# Why is the penetration depth of a d-wave film linear in |H|, and how large is the effect?

## Question

I want to estimate the nonlinear Meissner effect of Yip and Sauls for a Bi₂Sr₂CaCu₂O₈ thin film. As a stand-in I take a model film: a stack of clean, uncoupled layers parallel to the surfaces, each with a circular Fermi surface and the gap $\Delta(\phi)=\Delta_0\cos2\phi$, where $\phi$ is the angle on the Fermi surface. Its parameters are assumed round values, so the results belong to the model and not to the compound:

- gap amplitude $\Delta_0$ = 30 meV,
- Fermi velocity $v_F$ = 2.5 × 10⁵ m/s,
- penetration depth at zero temperature and zero field $\lambda$ = 200 nm.

The film has the thickness $d$ = 200 nm and lies in a static field $\mu_0H$ = 10 mT parallel to its surfaces. It contains no vortices and carries no transport current.

Reversing the field cannot change the penetration depth, so I expected the correction to start with $H^2$. My questions are:

1. How does a term in $|H|$ arise at $T=0$?
2. What is its field scale $H_0$, and how does that compare with the thermodynamic critical field $H_c$?
3. By how much does the penetration depth of this film change at $T=0$, for screening currents along a node and along an antinode?
4. What is left of the change at 0.1, 0.3, 1, 3 and 10 K?

## Answer

Your symmetry argument makes the penetration depth an even function of $H$, but it does not make it a power series in $H$. At $T=0$ the quasiparticles at the gap nodes carry a backflow proportional to $v_s|v_s|$, where $v_s$ is the superfluid velocity, and this produces $|H|$. At $T>0$ the backflow is analytic at $v_s=0$, and your $H^2$ returns in weak fields.

### Premises and conventions

I use SI units. The electrons have charge $-e$, mass $m$, density $n$ and Fermi momentum $p_F=mv_F$. Their particle current density is $\mathbf J$, so the electric current density is $-e\mathbf J$. Without vortices we can choose a gauge in which the order parameter has a constant phase, and then $\mathbf v_s=e\mathbf A/m$, with $\mathbf A$ the vector potential.

Let $N_F$ be the normal density of states per volume at the Fermi level, counting both spins. For a circular Fermi surface,

$$n=\tfrac12N_Fp_Fv_F,\qquad \frac1{\lambda^2}=\frac{\mu_0ne^2}{m}.$$

The calculation rests on these premises:

- Weak-coupling BCS theory holds, without Fermi-liquid corrections.
- The amplitude $\Delta_0$ is independent of position, flow and temperature.
- Both $k_BT$ and $p_F|v_s|$ are small compared with $\Delta_0$.
- The film is laterally infinite, and the stack is treated as a continuum along its normal $z$.

Quasiparticles do not move between uncoupled layers, so the current at a given $z$ is fixed by $\mathbf v_s$ at the same $z$.

### 1. The nodal backflow

A quasiparticle with normal-state energy $\xi$ and direction $\hat{\mathbf k}$ has the energy $E=\sqrt{\xi^2+\Delta(\phi)^2}$ when the condensate is at rest. The flow adds the Doppler shift $p_F\hat{\mathbf k}\cdot\mathbf v_s$. The current is that of all electrons moving with $\mathbf v_s$, plus $v_F\hat{\mathbf k}$ for each quasiparticle present:

$$\mathbf J=n\mathbf v_s+N_Fv_F\int_0^{2\pi}\frac{d\phi}{2\pi}\,\hat{\mathbf k}\int_{-\infty}^{\infty}d\xi\;f\!\left(E+p_F\hat{\mathbf k}\cdot\mathbf v_s\right),\tag{1}$$

where $f(\varepsilon)=1/(e^{\varepsilon/k_BT}+1)$.

To check the normalisation, put $\Delta=0$ and $T=0$. The $\xi$ integral is then $2p_F|\hat{\mathbf k}\cdot\mathbf v_s|$ on the half of the Fermi surface that points against the flow, and zero on the other half. The second term becomes $-\tfrac12N_Fp_Fv_F\mathbf v_s=-n\mathbf v_s$, so the normal metal carries no supercurrent.

With the gap present and $k_BT,\ p_F|v_s|\ll\Delta_0$, the quasiparticles sit near the four nodes at $\phi=\pm\pi/4,\ \pm3\pi/4$. At a small angle $\delta\phi$ from a node the gap has the magnitude $|\eta|$, with $\eta=2\Delta_0\,\delta\phi$, and I replace $\hat{\mathbf k}$ by the direction of the node. Since $E=\sqrt{\xi^2+\eta^2}$ is the radius in the $(\xi,\eta)$ plane, polar coordinates give

$$\frac{d\phi\,d\xi}{2\pi}=\frac{d\eta\,d\xi}{4\pi\Delta_0}\;\longrightarrow\;\frac{E\,dE}{2\Delta_0}.$$

Take axes $i=1,2$ along two perpendicular nodal directions, and let $v_i$ be the components of $\mathbf v_s$. The two opposite nodes on axis $i$ have the Doppler shifts $\pm p_Fv_i$ and carry opposite currents. With $N_Fv_F=2n/p_F$, Eq. (1) becomes

$$J_i=nv_i-\frac{n}{p_F\Delta_0}\,G(p_Fv_i),\qquad G(D)=\int_0^\infty E\,[f(E-D)-f(E+D)]\,dE.\tag{2}$$

At $T=0$ the occupied states fill a disc of radius $|D|$ in the $(\xi,\eta)$ plane, at the node that points against the flow. Its area grows as $D^2$, and it moves to the opposite node when the flow reverses. Hence $G=\tfrac12D|D|$, and

$$J_i=nv_i\left(1-\frac{|v_i|}{v_0}\right),\qquad v_0=\frac{2\Delta_0}{p_F}.$$

For flow along a node, $v_1=v_s$ and $v_2=0$. For flow along an antinode, a direction of maximum gap, $v_1=v_2=v_s/\sqrt2$. In both cases $\mathbf J$ is parallel to $\mathbf v_s$, and

$$\boxed{J=nv_s\left(1-a\,\frac{|v_s|}{v_0}\right)},\qquad a=\begin{cases}1&\text{along a node,}\\ 1/\sqrt2&\text{along an antinode.}\end{cases}\tag{3}$$

The antinodal factor is the product of three numbers. Two nodes are populated instead of one, each disc has half the area, and each current is projected on the flow with the factor $1/\sqrt2$.

### 2. The field scale

Let the film occupy $|z|<d/2$, with the field along $y$ and the flow along $x$. Then $B=dA/dz=(m/e)\,dv_s/dz$, and Ampère's law reads $dB/dz=\mu_0eJ$. Together they give

$$\lambda^2\,\frac{d^2v_s}{dz^2}=\frac Jn.$$

Introduce the pure numbers

$$u=\frac{v_s}{v_0},\qquad \zeta=\frac z\lambda,\qquad b=\frac d{2\lambda},$$

and write the current as $J=nv_0[u-g(u)]$. By Eq. (3), the backflow at $T=0$ is $g(u)=a\,u|u|$.

The field equals $\mu_0H$ on both surfaces, so $B$ is even and $u$ is odd in $\zeta$. The problem to solve is

$$u''-u=-g(u),\qquad u(0)=0,\qquad u'(b)=h\equiv\frac H{H_0},\tag{4}$$

where primes on $u$ mean $d/d\zeta$ and

$$\mu_0H_0=\frac{mv_0}{e\lambda}=\frac{2\Delta_0}{ev_F\lambda}.\tag{5}$$

The mass has dropped out, so your three parameters fix the scale.

The critical field follows from the BCS condensation energy, with the square of the gap averaged over the Fermi surface:

$$\tfrac12\mu_0H_c^2=\tfrac14N_F\langle\Delta^2\rangle=\tfrac18N_F\Delta_0^2.$$

The relations for $n$ and $\lambda$ give $N_F=2/(\mu_0e^2v_F^2\lambda^2)$. Therefore

$$\mu_0H_c=\frac{\Delta_0}{\sqrt2\,ev_F\lambda},\qquad H_0=2\sqrt2\,H_c.$$

With $\Delta_0/e$ in volts and 1 V s/m² = 1 T, your data give

$\mu_0H_0$ = 2 × 0.0300 V / (2.5 × 10⁵ m/s × 2.00 × 10⁻⁷ m) = **1.20 T**,

and $\mu_0H_c$ = **0.424 T**. The reduced field is $h$ = 0.0100 T / 1.20 T = 0.00833.

### 3. The penetration depth of the film at zero temperature

I define the effective depth $\lambda_{\rm eff}$ through the magnetic flux in the film per unit length along $x$:

$$\Phi=\int_{-d/2}^{d/2}B\,dz=2\mu_0H_0\lambda\,u(b)\equiv2\mu_0H\,\lambda_{\rm eff}\tanh\frac{d}{2\lambda_{\rm eff}}.\tag{6}$$

Thus $\lambda_{\rm eff}$ is the depth that a linear London film of the same thickness would need in order to admit the same flux.

For $|g(u)|\ll|u|$ we solve Eq. (4) to first order in $g$, writing $u=u_0+u_1$. The London solution is

$$u_0=h\,\frac{\sinh\zeta}{\cosh b}.$$

The correction obeys $u_1''-u_1=-g(u_0)$, with $u_1(0)=0$ and $u_1'(b)=0$. Multiply this equation by $\sinh\zeta$ and integrate from $0$ to $b$. The left side is the derivative of $u_1'\sinh\zeta-u_1\cosh\zeta$, so

$$u_1(b)\cosh b=\int_0^bg(u_0)\sinh\zeta\,d\zeta.$$

Expanding the right side of Eq. (6) about $\lambda_{\rm eff}=\lambda$ gives

$$\frac{u_1(b)}h=\frac{S}{\cosh^2b}\,\frac{\lambda_{\rm eff}-\lambda}{\lambda},\qquad S\equiv\sinh b\cosh b-b.$$

Eliminating $u_1(b)$ leaves a formula that holds for any small odd backflow $g$:

$$\frac{\lambda_{\rm eff}-\lambda}{\lambda}=\frac{\cosh b}{hS}\int_0^bg(u_0)\sinh\zeta\,d\zeta.\tag{7}$$

Call the field-induced change $\Delta\lambda=\lambda_{\rm eff}(H,T)-\lambda_{\rm eff}(0,T)$. At $T=0$ insert $g=a\,u|u|$ and use

$$\int_0^b\sinh^3\zeta\,d\zeta=\tfrac13\left(\cosh^3b-3\cosh b+2\right).$$

The result is the Yip–Sauls law for a film:

$$\boxed{\frac{\Delta\lambda}{\lambda}=a\,F(b)\,\frac{|H|}{H_0}},\qquad F(b)=\frac{\cosh^3b-3\cosh b+2}{3S\cosh b}.\tag{8}$$

The direction enters through $a$ and the thickness through $F$, so the nodal slope is $\sqrt2$ times the antinodal slope at every thickness. For $d\gg\lambda$, $F\to1/3$. For $d\ll\lambda$, $F\to3b/8$, which is small because the surface velocity $v_0h\tanh b$ shrinks with the thickness.

The coefficient belongs to the definition (6). The correction to $\Phi$ is proportional to $H|H|$, so a depth defined through $d\Phi/dH$ instead of $\Phi/H$ changes twice as much.

Your film has $b$ = 0.500, $S$ = 0.0876 and $F$ = 0.172. For flow along a node,

$\Delta\lambda$ = 200 nm × 0.172 × 0.0100 T / 1.20 T = **0.287 nm**.

For flow along an antinode,

$\Delta\lambda$ = 0.287 nm / $\sqrt2$ = **0.203 nm**.

The slopes with respect to $\mu_0|H|$ are 28.7 nm/T and 20.3 nm/T. A thick slab with the same parameters would have the nodal slope $\lambda/(3\mu_0H_0)$ = 55.6 nm/T.

### 4. Finite temperature

Differentiate $G$ in Eq. (2) with respect to $D$ and integrate by parts in $E$:

$$\frac{dG}{dD}=\int_0^\infty[f(E-D)+f(E+D)]\,dE=2k_BT\,\ln\!\left(2\cosh\frac D{2k_BT}\right).$$

For the two flow directions, Eq. (2) gives $g(u)=G(2\Delta_0au)/(2a\Delta_0^2)$. With the reduced temperature $t=k_BT/\Delta_0$ this means

$$\frac{dg}{du}=2t\ln2+2t\ln\cosh\frac{au}{t},\qquad g(0)=0.\tag{9}$$

The argument $au/t=ap_Fv_s/(2k_BT)$ compares the Doppler shift at a node with the thermal energy.

To use Eq. (9), integrate Eq. (7) by parts, taking $\cosh\zeta-\cosh b$ as the antiderivative of $\sinh\zeta$. Both boundary terms vanish, and

$$\frac{\lambda_{\rm eff}-\lambda}{\lambda}=\frac1S\int_0^b(\cosh b-\cosh\zeta)\cosh\zeta\;\left.\frac{dg}{du}\right|_{u_0}d\zeta.$$

The weight $(\cosh b-\cosh\zeta)\cosh\zeta$ integrates to $S/2$. The first term of Eq. (9) therefore gives the field-independent shift $\lambda_{\rm eff}(0,T)-\lambda=\lambda t\ln2$. The second term gives the field-induced change:

$$\frac{\Delta\lambda}{\lambda}=\frac{2t}{S}\int_0^b(\cosh b-\cosh\zeta)\cosh\zeta\;\ln\cosh\!\left(\frac{ah\sinh\zeta}{t\cosh b}\right)d\zeta.\tag{10}$$

**Doppler shift large compared with $k_BT$.** For large $|y|$, $\ln\cosh y\to|y|-\ln2$. Equation (10) then approaches the straight line (8), lowered by $\lambda t\ln2$ in $\Delta\lambda$, and it reduces to Eq. (8) as $t\to0$.

**Doppler shift small compared with $k_BT$.** For small $|y|$, $\ln\cosh y\to y^2/2$, so Eq. (9) integrates to

$$g(u)=2t\ln2\;u+\frac{a^2u^3}{3t}.$$

Insert the cubic term in Eq. (7) and use $\int_0^b\sinh^4\zeta\,d\zeta=(\sinh4b-8\sinh2b+12b)/32$:

$$\boxed{\frac{\Delta\lambda}{\lambda}=a^2K(b)\,\frac{\Delta_0}{k_BT}\left(\frac H{H_0}\right)^2},\qquad K(b)=\frac{\sinh4b-8\sinh2b+12b}{96\,S\cosh^2b}.\tag{11}$$

The change is now proportional to $H^2/T$. It contains $a^2$ instead of $a$, so the ratio of the nodal to the antinodal value is 2.

**Numbers.** The largest Doppler shift occurs at the surfaces, for flow along a node:

$p_Fv_s=2\Delta_0h\tanh b$ = 2 × 30 meV × 0.00833 × 0.462 = 0.231 meV.

Divided by $k_B$, this is 2.68 K. I define the crossover temperature $T^*$ as the point where the two laws (8) and (11) give the same value:

$$k_BT^*=a\,\Delta_0\,|h|\,\frac{K(b)}{F(b)}.$$

With $K(b)$ = 0.0211, this gives $T^*$ = 0.355 K along a node and 0.251 K along an antinode. The nodal value of $k_BT^*$ is 0.133 times the surface Doppler shift.

The expansion parameters are small for all your data. The ratio $p_F|v_s|/\Delta_0$ is at most 0.0077, and $t$ is at most 0.029. Since $dg/du$ grows with $|u|$, its surface value at the highest temperature, 0.040, is an upper bound on $g/u$.

Equation (8) for the first row and numerical integration of Eq. (10) for the others give, at $\mu_0H$ = 10 mT:

| $T$ (K) | $\Delta\lambda$, node (nm) | $\Delta\lambda$, antinode (nm) | Ratio | Zero-field shift $\lambda t\ln2$ (nm) |
|---|---|---|---|---|
| 0 | 0.287 | 0.203 | 1.414 | 0 |
| 0.1 | 0.249 | 0.167 | 1.497 | 0.0398 |
| 0.3 | 0.190 | 0.115 | 1.653 | 0.119 |
| 1 | 0.0915 | 0.0480 | 1.903 | 0.398 |
| 3 | 0.0335 | 0.0169 | 1.986 | 1.19 |
| 10 | 0.0102 | 0.00509 | 1.999 | 3.98 |

Down the table the ratio rises from $\sqrt2$ towards 2. At 0.1 K the nodal change retains 87 % of its zero-temperature value, and at 10 K it retains 3.6 %. At that highest temperature the quadratic law (11) gives, along a node,

$\Delta\lambda$ = 200 nm × 0.0211 × (0.00833)² / 0.0287 = 0.0102 nm,

which agrees with the last row to within 1 %. At 10 K and 10 mT the model film therefore follows the $H^2/T$ law.

Compared with the straight line (8) at $T=0$, the change from Eq. (10) at finite temperature is smaller at every nonzero field, as the plot against $\mu_0|H|$ shows for flow along a node in the film with $d$ = 200 nm. The line leaves the origin with a finite slope, which makes a cusp when the field is reversed, whereas every curve at $T>0$ starts as $H^2$. At 0.1 K the curve soon runs nearly parallel to the line, about $\lambda t\ln2$ = 0.040 nm below it, while at 3 K it stays close to a parabola up to 10 mT.

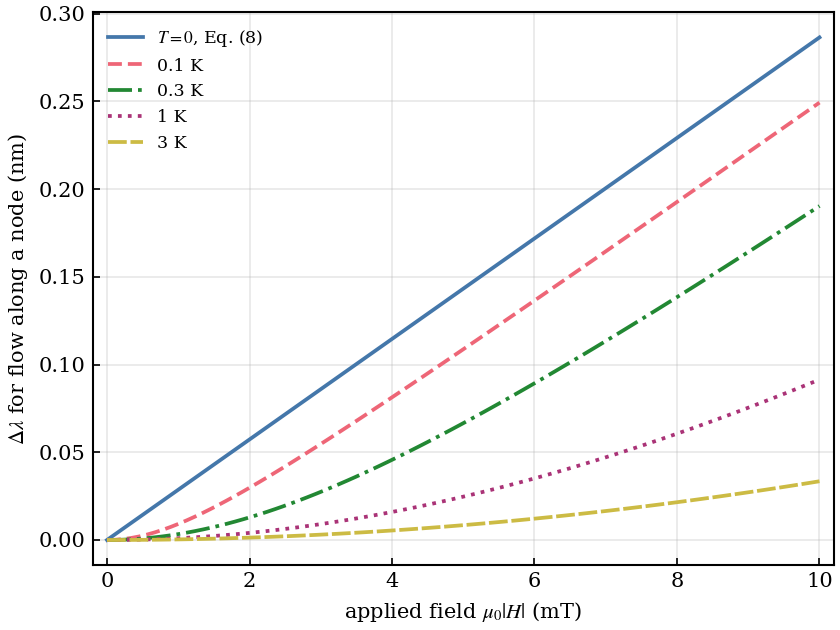

